## A doped half-space against an undoped one

Donors of density $N_1$ fill $x<0$; the region $x>0$ has none. The donors are fully ionized, electrons obey Boltzmann statistics, holes are omitted, and the permittivity $\varepsilon$ is the same on both sides. The system is in equilibrium, and the interface carries no sheet charge.

Let $q>0$ be the elementary charge, $\phi$ the electrostatic potential and $\phi_1$ its value deep in the doped side. Define

$$v=\ln\frac{n}{N_1}=\frac{q(\phi-\phi_1)}{kT},\qquad \xi=\frac{x}{L},\qquad L=\sqrt{\frac{\varepsilon kT}{q^2N_1}} .$$

Poisson's equation becomes $v''=e^v-1$ for $\xi<0$ and $v''=e^v$ for $\xi>0$. Far from the interface $v'\to0$, with $v\to0$ on the left and $e^v\to0$ on the right. Multiplying by $v'$ and integrating from these limits gives

$$\tfrac12v'^2=e^v-1-v\quad(\xi<0),\qquad \tfrac12v'^2=e^v\quad(\xi>0).$$

Both $v$ and $v'$ are continuous at $\xi=0$, so $1+v_0=0$ and

$$n_0=N_1e^{-1}.$$

The potential drop on the doped side is therefore $kT/q$.

### Profile and charge

On the right $v'=-\sqrt2\,e^{v/2}$, which integrates to

$$n(x)=\frac{n_0}{(1+x/\ell)^2},\qquad \ell=\sqrt{2e}\,L .$$

On the left the profile follows from the quadrature

$$\xi(v)=-\int_{-1}^{v}\frac{dw}{\sqrt{2(e^w-1-w)}},\qquad -1\le v<0 .$$

The electrons on the right carry a charge of magnitude

$$Q=q\int_0^\infty n\,dx=qn_0\ell=\sqrt{2\varepsilon kTN_1}\;e^{-1/2}$$

per area. By Gauss's law, the depleted donors on the left carry $+Q$.

## Comparison with the general step

Now let the right side have donor density $N_2=rN_1$, with $0<r<1$. There $v''=e^v-r$ and $v\to\ln r$, so

$$\tfrac12v'^2=e^v-r-r(v-\ln r).$$

Matching to the left side gives

$$v_0=-1+\rho,\qquad \rho=\frac{r\ln(1/r)}{1-r}.$$

With densities measured in one common unit, this is

$$\ln n_0=\frac{N_1\ln N_1-N_2\ln N_2}{N_1-N_2}-1 .$$

The first integral on the left, evaluated at $v_0$, gives the charge:

$$Q=\sqrt{2\varepsilon kTN_1\left(e^{-1+\rho}-\rho\right)} .$$

As $r\to0$, $\rho\to0$ and the undoped-side results return. Since $0<\ln(1/r)<(1-r)/r$, we have $0<\rho<1$. In this range $e^{-1+\rho}$ rises with $\rho$, while $e^{-1+\rho}-\rho$ falls. A finite $N_2$ thus raises $n_0$ and lowers $Q$.

### Silicon epilayer on a substrate

Take $T=$ 300 K, $N_1=$ 10¹⁸ cm⁻³ in the substrate and $N_2=$ 10¹⁵ cm⁻³ in the epilayer. The static dielectric constant is 11.7 (compiled value, Ioffe Institute, 300 K). Then $L=$ 4.09 nm and $\ell=$ 9.53 nm.

| Quantity | Undoped right side | Given $N_2$ |
|---|---:|---:|
| $n_0$ (cm⁻³) | 3.68 × 10¹⁷ | 3.70 × 10¹⁷ |
| Drop on high side (mV) | 25.9 | 25.7 |
| Drop on low side (mV) | unbounded | 153 |
| $Q$ (C/m²) | 5.62 × 10⁻⁴ | 5.59 × 10⁻⁴ |
| $Q/q$ (cm⁻²) | 3.51 × 10¹¹ | 3.49 × 10¹¹ |

The epilayer doping raises $n_0$ by 0.69 % and lowers $Q$ by 0.59 % relative to the undoped-side model. The total drop is $(kT/q)\ln(N_1/N_2)$; it diverges as $N_2\to0$, while the part on the high side tends to $kT/q$.

The plot below shows $n_0$ and $Q$, each divided by its undoped-side value, against $N_2$ at fixed $N_1=$ 10¹⁸ cm⁻³ and $T=$ 300 K. Both ratios stay close to 1 for a lightly doped epilayer and separate as $N_2$ approaches $N_1$, where the charge vanishes and the interface density rises toward $N_1$.

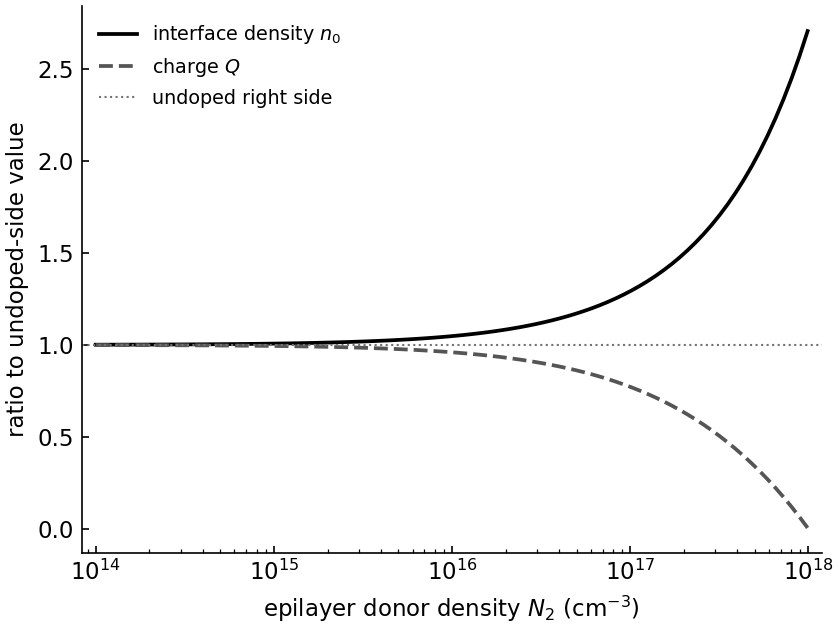

